# The singlet correlation function and perfect anticorrelation: margin comments

### 1. Beside "measure the spin along $\mathbf a$"

Four premises carry the derivation.

- **P1.** Each spin has the state space $\mathbb C^2$ with orthonormal basis $|{\uparrow}\rangle,|{\downarrow}\rangle$. The pair has the tensor product space, whose first factor belongs to station 1 and whose second belongs to station 2.
- **P2.** A measurement is a set of orthogonal projectors that sum to the identity. In a normalised state $|\chi\rangle$, the outcome with projector $\Pi$ has probability $\|\Pi|\chi\rangle\|^2$ and leaves the normalised vector $\Pi|\chi\rangle$. For a mixed state $\rho=\sum_k w_k|\chi_k\rangle\langle\chi_k|$, with $w_k>0$ and $\sum_k w_k=1$, probabilities are averaged with the weights $w_k$.
- **P3.** The projectors of a station act on that station's factor, and the state does not evolve between the two measurements.
- **P4.** Unless another state is named, the pair is prepared in the singlet

$$|\psi\rangle=\frac{|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle}{\sqrt2}.$$

In the basis $|{\uparrow}\rangle,|{\downarrow}\rangle$ the Pauli matrices are

$$\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad \sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad \sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Write $\sigma_{\mathbf a}=a_x\sigma_x+a_y\sigma_y+a_z\sigma_z$, and $\mathbb 1$ for the identity. Each Pauli matrix is traceless and squares to $\mathbb 1$, and $\sigma_x\sigma_y=-\sigma_y\sigma_x=i\sigma_z$, with cyclic permutations. Multiplying out gives

$$\sigma_{\mathbf a}\sigma_{\mathbf b}=(\mathbf a\cdot\mathbf b)\,\mathbb 1+i\,\sigma_{\mathbf a\times\mathbf b},\qquad \operatorname{tr}\sigma_{\mathbf a}=0. \tag{1}$$

The settings $\mathbf a$ and $\mathbf b$ of the two stations are unit vectors. Then $\sigma_{\mathbf a}^2=\mathbb 1$, and the vanishing trace forces one eigenvalue $+1$ and one eigenvalue $-1$. The outcome $A=\pm1$ stands for the spin component $A\hbar/2$, and $B=\pm1$ is the outcome at station 2. The projector for $A$ is

$$\Pi_A(\mathbf a)=\tfrac12\left(\mathbb 1+A\,\sigma_{\mathbf a}\right). \tag{2}$$

Indeed, this matrix is Hermitian, and $A^2=1$ gives $\Pi_A^2=\Pi_A$, $\sigma_{\mathbf a}\Pi_A=A\,\Pi_A$, $\Pi_+\Pi_-=0$ and $\Pi_++\Pi_-=\mathbb 1$.

### 2. Beside "the joint probability is"

Let station 1 measure first, on a state $|\chi\rangle$. By P2 it finds $A$ with probability $P_1=\|(\Pi_A\otimes\mathbb 1)|\chi\rangle\|^2$ and leaves $(\Pi_A\otimes\mathbb 1)|\chi\rangle/\sqrt{P_1}$. Station 2 applies its projector to this vector. In the product of the two probabilities the normalisation cancels:

$$P(A,B|\mathbf a,\mathbf b)=\big\|(\mathbb 1\otimes\Pi_B)(\Pi_A\otimes\mathbb 1)|\chi\rangle\big\|^2=\langle\chi|\Pi_A(\mathbf a)\otimes\Pi_B(\mathbf b)|\chi\rangle .$$

If $P_1=0$, both sides vanish and the formula still holds. Operators on different factors commute, so the opposite order of measurement gives the same distribution.

Insert (2) and write $\langle X\rangle=\operatorname{tr}(\rho X)$. For any pure or mixed state,

$$P(A,B|\mathbf a,\mathbf b)=\tfrac14\left[1+A\,m_1(\mathbf a)+B\,m_2(\mathbf b)+AB\,E(\mathbf a,\mathbf b)\right], \tag{3}$$

where

$$m_1=\langle\sigma_{\mathbf a}\otimes\mathbb 1\rangle,\qquad m_2=\langle\mathbb 1\otimes\sigma_{\mathbf b}\rangle,\qquad E=\langle\sigma_{\mathbf a}\otimes\sigma_{\mathbf b}\rangle .$$

Multiply (3) by $A$, by $B$ or by $AB$ and sum over the four outcomes. Terms odd in $A$ or in $B$ cancel, which identifies $m_1$ and $m_2$ as the mean outcomes and the **correlation function** $E$ as the mean of the product $AB$. These three numbers determine the whole distribution.

### 3. Beside "the singlet has no preferred axis"

Let $M$ be any $2\times2$ matrix, so that $M|{\uparrow}\rangle=M_{11}|{\uparrow}\rangle+M_{21}|{\downarrow}\rangle$ and $M|{\downarrow}\rangle=M_{12}|{\uparrow}\rangle+M_{22}|{\downarrow}\rangle$. In the difference

$$M|{\uparrow}\rangle\otimes M|{\downarrow}\rangle-M|{\downarrow}\rangle\otimes M|{\uparrow}\rangle$$

the terms in $|{\uparrow\uparrow}\rangle$ and $|{\downarrow\downarrow}\rangle$ cancel. The coefficient of $|{\uparrow\downarrow}\rangle$ is $M_{11}M_{22}-M_{12}M_{21}$, and that of $|{\downarrow\uparrow}\rangle$ is its negative. Hence

$$(M\otimes M)|\psi\rangle=(\det M)\,|\psi\rangle . \tag{4}$$

A spin rotation is a unitary matrix of determinant 1, so equal rotations of both spins leave the singlet unchanged.

Next take for $M$ the unitary matrix whose columns are the normalised eigenvectors $|{+}\mathbf a\rangle$ and $|{-}\mathbf a\rangle$ of $\sigma_{\mathbf a}$. Its determinant has modulus 1, so, up to an overall phase,

$$|\psi\rangle=\frac{|{+}\mathbf a\rangle\otimes|{-}\mathbf a\rangle-|{-}\mathbf a\rangle\otimes|{+}\mathbf a\rangle}{\sqrt2} \tag{5}$$

for every axis $\mathbf a$.

Finally, replace $M$ in (4) by $\mathbb 1+xM$. Since $\det(\mathbb 1+xM)=1+x\operatorname{tr}M+x^2\det M$, the terms linear in $x$ give

$$(M\otimes\mathbb 1+\mathbb 1\otimes M)|\psi\rangle=(\operatorname{tr}M)\,|\psi\rangle .$$

For the traceless matrix $\sigma_{\mathbf b}$ this reads

$$(\mathbb 1\otimes\sigma_{\mathbf b})|\psi\rangle=-(\sigma_{\mathbf b}\otimes\mathbb 1)|\psi\rangle . \tag{6}$$

Acting on the singlet, a spin component can be moved from one factor to the other at the cost of a sign.

### 4. Beside "a short calculation gives $-\mathbf a\cdot\mathbf b$"

Consider first an operator on spin 1 alone. In $\langle\psi|M\otimes\mathbb 1|\psi\rangle$ the two cross terms contain the overlap of $|{\uparrow}\rangle$ with $|{\downarrow}\rangle$ for spin 2 and vanish. The two diagonal terms give

$$\langle\psi|M\otimes\mathbb 1|\psi\rangle=\tfrac12(M_{11}+M_{22})=\tfrac12\operatorname{tr}M. \tag{7}$$

With $M=\sigma_{\mathbf a}$ this gives $m_1=0$, and (6) then gives $m_2=0$.

For the correlation, factor the operator, move $\sigma_{\mathbf b}$ to spin 1 by (6), and apply (7):

$$E=\langle\psi|(\sigma_{\mathbf a}\otimes\mathbb 1)(\mathbb 1\otimes\sigma_{\mathbf b})|\psi\rangle=-\langle\psi|\sigma_{\mathbf a}\sigma_{\mathbf b}\otimes\mathbb 1|\psi\rangle=-\tfrac12\operatorname{tr}(\sigma_{\mathbf a}\sigma_{\mathbf b}).$$

In (1) the imaginary term is traceless and $\operatorname{tr}\mathbb 1=2$. Together with (3) this yields the result

$$\boxed{E(\mathbf a,\mathbf b)=-\mathbf a\cdot\mathbf b,\qquad P(A,B|\mathbf a,\mathbf b)=\frac{1-AB\,\mathbf a\cdot\mathbf b}{4}.} \tag{8}$$

It holds under P1–P4 for all unit vectors $\mathbf a$ and $\mathbf b$. The distance between the stations enters none of these premises and so does not appear.

Let $\gamma\in[0,\pi]$ be the angle between the settings. The identities $1\mp\cos\gamma=2\sin^2(\gamma/2),\ 2\cos^2(\gamma/2)$ turn (8) into

$$P(+,+)=P(-,-)=\tfrac12\sin^2\frac\gamma2,\qquad P(+,-)=P(-,+)=\tfrac12\cos^2\frac\gamma2 .$$

The four probabilities are non-negative and sum to 1.

### 5. Beside "the distant spin collapses"

Summing (8) over either outcome removes the term in $AB$:

$$P(A|\mathbf a,\mathbf b)=P(B|\mathbf a,\mathbf b)=\tfrac12 .$$

The marginals are uniform whatever the settings. Division by the marginal gives the conditional probability

$$P(B|A;\mathbf a,\mathbf b)=\tfrac12\left(1-AB\,\mathbf a\cdot\mathbf b\right).$$

The same expression follows from the state left by the first measurement. The projector $\Pi_A(\mathbf a)\otimes\mathbb 1$ keeps one of the two terms of (5), which leaves spin 2 with the density matrix $\Pi_{-A}(\mathbf a)$. By (1) and (2), $\operatorname{tr}[\Pi_{-A}(\mathbf a)\Pi_B(\mathbf b)]=\tfrac12(1-AB\,\mathbf a\cdot\mathbf b)$.

This conditional state depends on $\mathbf a$, but selecting it requires the value of $A$. Without that value, station 2 holds the average

$$\tfrac12\Pi_-(\mathbf a)+\tfrac12\Pi_+(\mathbf a)=\tfrac12\mathbb 1 ,$$

in which $\mathbf a$ has cancelled. No statistics gathered at station 2 can therefore reveal the setting of station 1. The independence extends to any state, because the sum of (3) over $A$ is $\tfrac12[1+B\,m_2(\mathbf b)]$.

### 6. Beside "the outcomes are perfectly anticorrelated"

For $\mathbf b=\mathbf a$, equation (8) becomes

$$P(A,B|\mathbf a,\mathbf a)=\tfrac14(1-AB),\qquad E(\mathbf a,\mathbf a)=-1 .$$

Equal outcomes have probability zero. Each outcome is uniformly random, yet $B=-A$ with certainty, along every common axis. This is the **EPR–Bohm perfect anticorrelation**, named after Einstein, Podolsky, Rosen and Bohm.

**One axis does not identify the singlet.** Take the mixture of product states

$$\rho_z=\tfrac12|{\uparrow\downarrow}\rangle\langle{\uparrow\downarrow}|+\tfrac12|{\downarrow\uparrow}\rangle\langle{\downarrow\uparrow}| .$$

The diagonal elements of $\sigma_{\mathbf a}$ are $\pm a_z$, so this state has

$$m_1=m_2=0,\qquad E(\mathbf a,\mathbf b)=-a_zb_z . \tag{9}$$

It is perfectly anticorrelated along $z$ and uncorrelated along $x$.

**Two non-collinear axes do identify it.** Define $\Sigma_{\mathbf a}=\sigma_{\mathbf a}\otimes\mathbb 1+\mathbb 1\otimes\sigma_{\mathbf a}$. For a unit vector, squaring gives $\Sigma_{\mathbf a}^2=2(\mathbb 1+\sigma_{\mathbf a}\otimes\sigma_{\mathbf a})$. Because $\Sigma_{\mathbf a}$ is Hermitian, any state $\rho$ obeys

$$2\left[1+E(\mathbf a,\mathbf a)\right]=\sum_k w_k\,\big\|\Sigma_{\mathbf a}|\chi_k\rangle\big\|^2 .$$

All weights are positive, so $E(\mathbf a,\mathbf a)=-1$ requires $\Sigma_{\mathbf a}|\chi_k\rangle=0$ for each $k$. Suppose the same holds for a second axis $\mathbf b$ with $\mathbf a\times\mathbf b\ne0$. Equation (1) gives

$$[\Sigma_{\mathbf a},\Sigma_{\mathbf b}]=2i\,\Sigma_{\mathbf a\times\mathbf b},$$

so $\Sigma_{\mathbf a\times\mathbf b}$ annihilates $|\chi_k\rangle$ as well. The three vectors $\mathbf a$, $\mathbf b$ and $\mathbf a\times\mathbf b$ span space and $\Sigma$ is linear in its vector, so $\Sigma_z$ and $\Sigma_x$ both annihilate $|\chi_k\rangle$.

The condition on $\Sigma_z$ removes $|{\uparrow\uparrow}\rangle$ and $|{\downarrow\downarrow}\rangle$ and leaves $|\chi_k\rangle=u|{\uparrow\downarrow}\rangle+v|{\downarrow\uparrow}\rangle$. Then

$$\Sigma_x|\chi_k\rangle=(u+v)\left(|{\uparrow\uparrow}\rangle+|{\downarrow\downarrow}\rangle\right)=0$$

forces $v=-u$. Every $|\chi_k\rangle$ is the singlet up to a phase, and $\rho=|\psi\rangle\langle\psi|$. Within P1–P3, perfect anticorrelation along two non-collinear axes implies all of (8).

### 7. Beside "so the outcomes were fixed in advance"

This inference needs premises of its own, which define a *local model*.

- **L1.** Each pair carries a variable $\lambda$ whose probability distribution $\mu$ does not depend on the settings.
- **L2.** At given $\lambda$ the joint probability factorises as $P_1(A|\mathbf a,\lambda)\,P_2(B|\mathbf b,\lambda)$.

Let $\bar A(\mathbf a,\lambda)$ and $\bar B(\mathbf b,\lambda)$ be the mean outcomes at given $\lambda$. Both lie in $[-1,1]$, and L1 and L2 give

$$E(\mathbf a,\mathbf b)=\int\bar A(\mathbf a,\lambda)\,\bar B(\mathbf b,\lambda)\,d\mu(\lambda).$$

If $E(\mathbf a,\mathbf a)=-1$, the non-negative function $1+\bar A\bar B$ has zero integral and so vanishes for almost every $\lambda$. Two numbers in $[-1,1]$ with product $-1$ must be $+1$ and $-1$. Hence $\bar A(\mathbf a,\lambda)=-\bar B(\mathbf a,\lambda)=\pm1$, and a mean of $\pm1$ leaves no randomness in the outcome. Predetermined outcomes thus follow from L1, L2 and perfect anticorrelation together.

A local model with perfect anticorrelation exists. Let $\boldsymbol\lambda$ be uniform on the unit sphere, and set $A=\operatorname{sgn}(\mathbf a\cdot\boldsymbol\lambda)$ and $B=-\operatorname{sgn}(\mathbf b\cdot\boldsymbol\lambda)$. The azimuth of $\boldsymbol\lambda$ in the plane of the settings is uniform. The two scalar products differ in sign on two arcs of angle $\gamma$ each, so $AB=+1$ with probability $\gamma/\pi$, and

$$E_{\rm loc}=\frac\gamma\pi-\left(1-\frac\gamma\pi\right)=-1+\frac{2\gamma}{\pi}.$$

This agrees with $-\cos\gamma$ at $\gamma=0$, $\pi/2$ and $\pi$.

How closely does this local model follow the singlet at the other angles? Plotted against $\gamma/\pi$, $E_{\rm loc}$ is a straight line from $-1$ to $+1$, while the singlet's $-\cos\gamma$ lies below it for $0<\gamma<\pi/2$ and above it for $\pi/2<\gamma<\pi$. The singlet's correlation is thus larger in magnitude wherever the two differ: at $\gamma=\pi/4$ it is $-1/\sqrt2$, against $-1/2$ for the model.

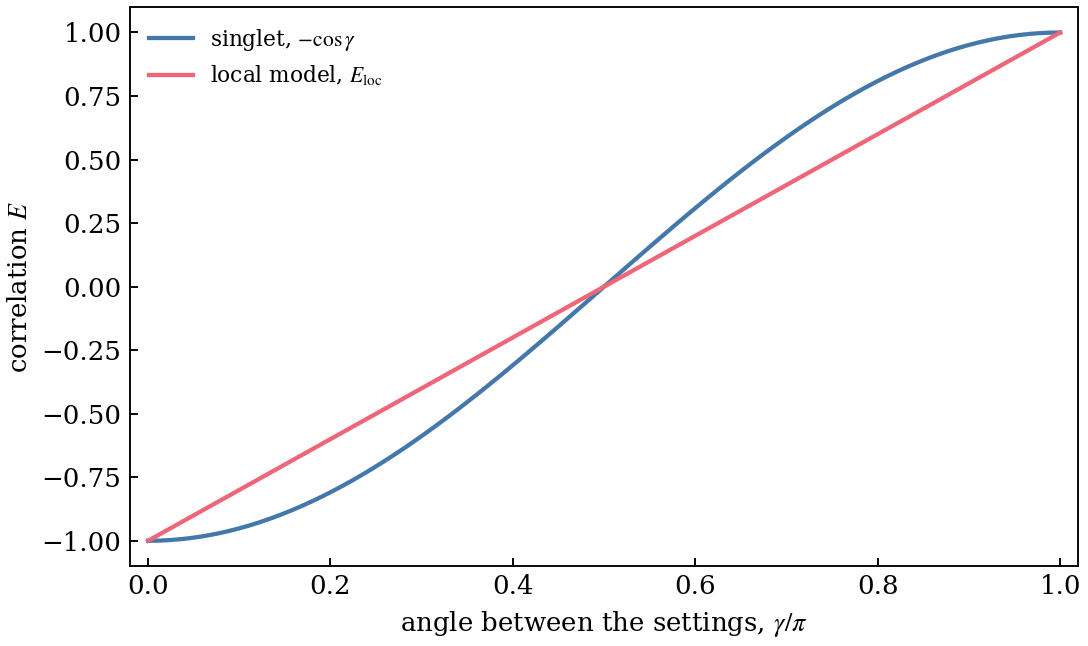

No local model reproduces (8) at all angles. To prove it, take two settings per station and form

$$S=E(\mathbf a,\mathbf b)+E(\mathbf a,\mathbf b')+E(\mathbf a',\mathbf b)-E(\mathbf a',\mathbf b').$$

With primes marking the means at the primed settings, the integrand obeys

$$\left|\bar A(\bar B+\bar B')+\bar A'(\bar B-\bar B')\right|\le|\bar B+\bar B'|+|\bar B-\bar B'|=2\max\left(|\bar B|,|\bar B'|\right)\le2 .$$

Integration over the common distribution $\mu$ gives the Clauser–Horne–Shimony–Holt inequality $|S|\le2$. Now choose directions $(\sin\theta,0,\cos\theta)$ with

$$\theta_a=0,\qquad\theta_{a'}=\frac\pi2,\qquad\theta_b=\frac\pi4,\qquad\theta_{b'}=-\frac\pi4 . \tag{10}$$

By (8) the first three correlations equal $-1/\sqrt2$ and the fourth equals $+1/\sqrt2$. The singlet has $S=-2\sqrt2$, which is incompatible with L1 and L2 taken together.

### 8. Beside "for photons, double the angle"

Take one photon in each of two paths, and identify the horizontal and vertical polarisations $|H\rangle,|V\rangle$ of each with $|{\uparrow}\rangle,|{\downarrow}\rangle$. In both paths, angles are counted from $H$ towards $V$. An analyser at angle $\alpha$ is taken to detect every photon, giving $+1$ for $\cos\alpha\,|H\rangle+\sin\alpha\,|V\rangle$ and $-1$ for the orthogonal polarisation. The difference of the two projectors is

$$\begin{pmatrix}\cos^2\alpha-\sin^2\alpha&2\sin\alpha\cos\alpha\\2\sin\alpha\cos\alpha&\sin^2\alpha-\cos^2\alpha\end{pmatrix}=\sin2\alpha\;\sigma_x+\cos2\alpha\;\sigma_z .$$

The analyser therefore measures $\sigma_{\mathbf a}$ with $\mathbf a=(\sin2\alpha,0,\cos2\alpha)$. The angle doubles because the projectors are quadratic in the polarisation amplitudes.

The sign of the correlation comes from the state, here $|\Phi\rangle=(|HH\rangle+|VV\rangle)/\sqrt2$. Expanding both vectors in the basis gives, for any matrices $M$ and $N$,

$$\langle\Phi|M\otimes N|\Phi\rangle=\tfrac12\sum_{j,k}M_{jk}N_{jk}=\tfrac12\operatorname{tr}\left(MN^{\mathsf T}\right).$$

Setting $M$ or $N$ equal to $\mathbb 1$ shows that $m_1=m_2=0$. Transposition leaves $\sigma_x$ and $\sigma_z$ unchanged and reverses $\sigma_y$, so (1) gives

$$E(\mathbf a,\mathbf b)=a_xb_x-a_yb_y+a_zb_z .$$

For linear analysers at $\alpha$ and $\beta$ the $y$ components vanish, and the rest is $\sin2\alpha\sin2\beta+\cos2\alpha\cos2\beta$. With (3),

$$\boxed{E(\alpha,\beta)=\cos2(\alpha-\beta),\qquad P(A,B|\alpha,\beta)=\frac{1+AB\cos2(\alpha-\beta)}{4}.}$$

Parallel analysers give equal outcomes with certainty, and crossed analysers give opposite outcomes.

The minus sign of the $y$ term cannot be removed by another choice of state. Since $\sigma_x\sigma_y\sigma_z=i\,\mathbb 1$,

$$(\sigma_x\otimes\sigma_x)(\sigma_y\otimes\sigma_y)(\sigma_z\otimes\sigma_z)=-\mathbb 1 .$$

A state with $E=+1$ along all three axes would consist of common eigenvectors of the three factors with eigenvalue $+1$, and their product would be $+1$, a contradiction. The singlet's three eigenvalues $-1$ satisfy the identity.

### 9. Beside "for example": two remote NV centres in diamond

**The model.** Represent each nitrogen-vacancy (NV) centre by two electron-spin levels, assumed isolated from all others and named $|{\uparrow}\rangle,|{\downarrow}\rangle$. All parameters of the centres below are assumed, and the results are those of this model. The derivation of (8) used a two-dimensional space and the algebra (1), so it applies whatever the magnetic quantum numbers of the two levels. A setting is then a direction in the space of $(\sigma_x,\sigma_y,\sigma_z)$, defined for each centre in the frame rotating at its nominal transition frequency. The pair starts in the singlet, waits for a time $t$, receives one pulse per centre and is read out.

**Settings.** The pulse has the Hamiltonian $-\hbar\Omega\sigma_y/2$ and lasts for a time $\tau$. It produces $U=\exp(i\theta\sigma_y/2)=\cos(\theta/2)\,\mathbb 1+i\sin(\theta/2)\,\sigma_y$ with $\theta=\Omega\tau$, and reversing the drive reverses $\theta$. By (1),

$$U^\dagger\sigma_zU=\cos\theta\;\sigma_z+\sin\theta\;\sigma_x .$$

A pulse followed by a measurement of $\sigma_z$ thus realises the setting $(\sin\theta,0,\cos\theta)$.

**Dephasing.** During the wait, and not during the pulse, centre $j$ is given the Hamiltonian $\hbar\delta_j\sigma_z/2$. The detunings $\delta_1,\delta_2$ are constant within a run and are independent Gaussian variables of mean zero and variance $2/T^2$. Up to an overall phase the state becomes

$$\frac{|{\uparrow\downarrow}\rangle-e^{i\varphi}|{\downarrow\uparrow}\rangle}{\sqrt2},\qquad\varphi=(\delta_1-\delta_2)\,t .$$

The phase is Gaussian with variance $4t^2/T^2$, so the Gaussian integral gives the average of $e^{\pm i\varphi}$ as $\kappa=\exp(-2t^2/T^2)$. Averaging multiplies the off-diagonal elements of the density matrix by $\kappa$ and keeps the diagonal ones:

$$\rho=\kappa\,|\psi\rangle\langle\psi|+(1-\kappa)\,\rho_z .$$

**Readout.** Each recorded sign is reversed with probability $p$, independently at the two stations. This replaces $\Pi_A$ in the joint probability by

$$(1-p)\,\Pi_A+p\,\Pi_{-A}=\tfrac12\left[\mathbb 1+A(1-2p)\,\sigma_{\mathbf a}\right].$$

The means stay zero, and the correlation acquires the factor $\eta=(1-2p)^2$. Weighting (8) and (9) by $\kappa$ and $1-\kappa$ gives

$$E_{\rm mod}=-\eta\left(\cos\theta_a\cos\theta_b+\kappa\sin\theta_a\sin\theta_b\right),\qquad P_{\rm mod}(A,B)=\tfrac14\left(1+AB\,E_{\rm mod}\right).$$

**Numbers.** Assume $T$ = 5 µs and $p$ = 0.03, and take a wait of $t$ = 1 µs. Then $\kappa$ = 0.923 and $\eta$ = 0.884. In the table, $P_{\rm mod}(-,-)=P_{\rm mod}(+,+)$ and $P_{\rm mod}(-,+)=P_{\rm mod}(+,-)$.

| $\theta_a,\ \theta_b$ | $E$ from (8) | $E_{\rm mod}$ | $P_{\rm mod}(+,+)$ | $P_{\rm mod}(+,-)$ |
|---|---|---|---|---|
| $0,\ 0$ | $-1$ | -0.884 | 0.029 | 0.471 |
| $\pi/2,\ \pi/2$ | $-1$ | -0.816 | 0.046 | 0.454 |
| $0,\ \pm\pi/4$ | $-1/\sqrt2$ | -0.625 | 0.094 | 0.406 |
| $\pi/2,\ \pi/4$ | $-1/\sqrt2$ | -0.577 | 0.106 | 0.394 |
| $\pi/2,\ -\pi/4$ | $+1/\sqrt2$ | 0.577 | 0.394 | 0.106 |

Equal records on a common axis, which (8) forbids, occur with probability $(1+E_{\rm mod})/2$. Along $z$ this is $2p(1-p)$ = 0.0582 and comes from readout errors. Along $x$ dephasing raises it to 0.0922.

Place the centres $L$ = 1200 m apart, and let both settings be chosen at the end of the wait, simultaneously in the common rest frame. With an assumed Rabi frequency $\Omega/2\pi$ = 10 MHz, the longest pulse in (10) takes 25 ns. An assumed readout time of 3 µs completes each record 3.025 µs after the choice. This is shorter than the light travel time $L/c$ = 4.00 µs, so no signal at or below the speed of light carries either setting to the other station in time.

For the settings (10), the four correlations add to

$$|S|=\sqrt2\,\eta\,(1+\kappa).$$

Its value is 2.40, between the local bound 2 and the singlet value $2\sqrt2$. The condition $|S|>2$ is equivalent to $\kappa>\sqrt2/\eta-1$. For the assumed $p$ the right side lies between 0 and 1, so the model violates the inequality for waits shorter than

$$t_{\max}=T\sqrt{-\tfrac12\ln\left(\frac{\sqrt2}{\eta}-1\right)},$$

which is 2.52 µs.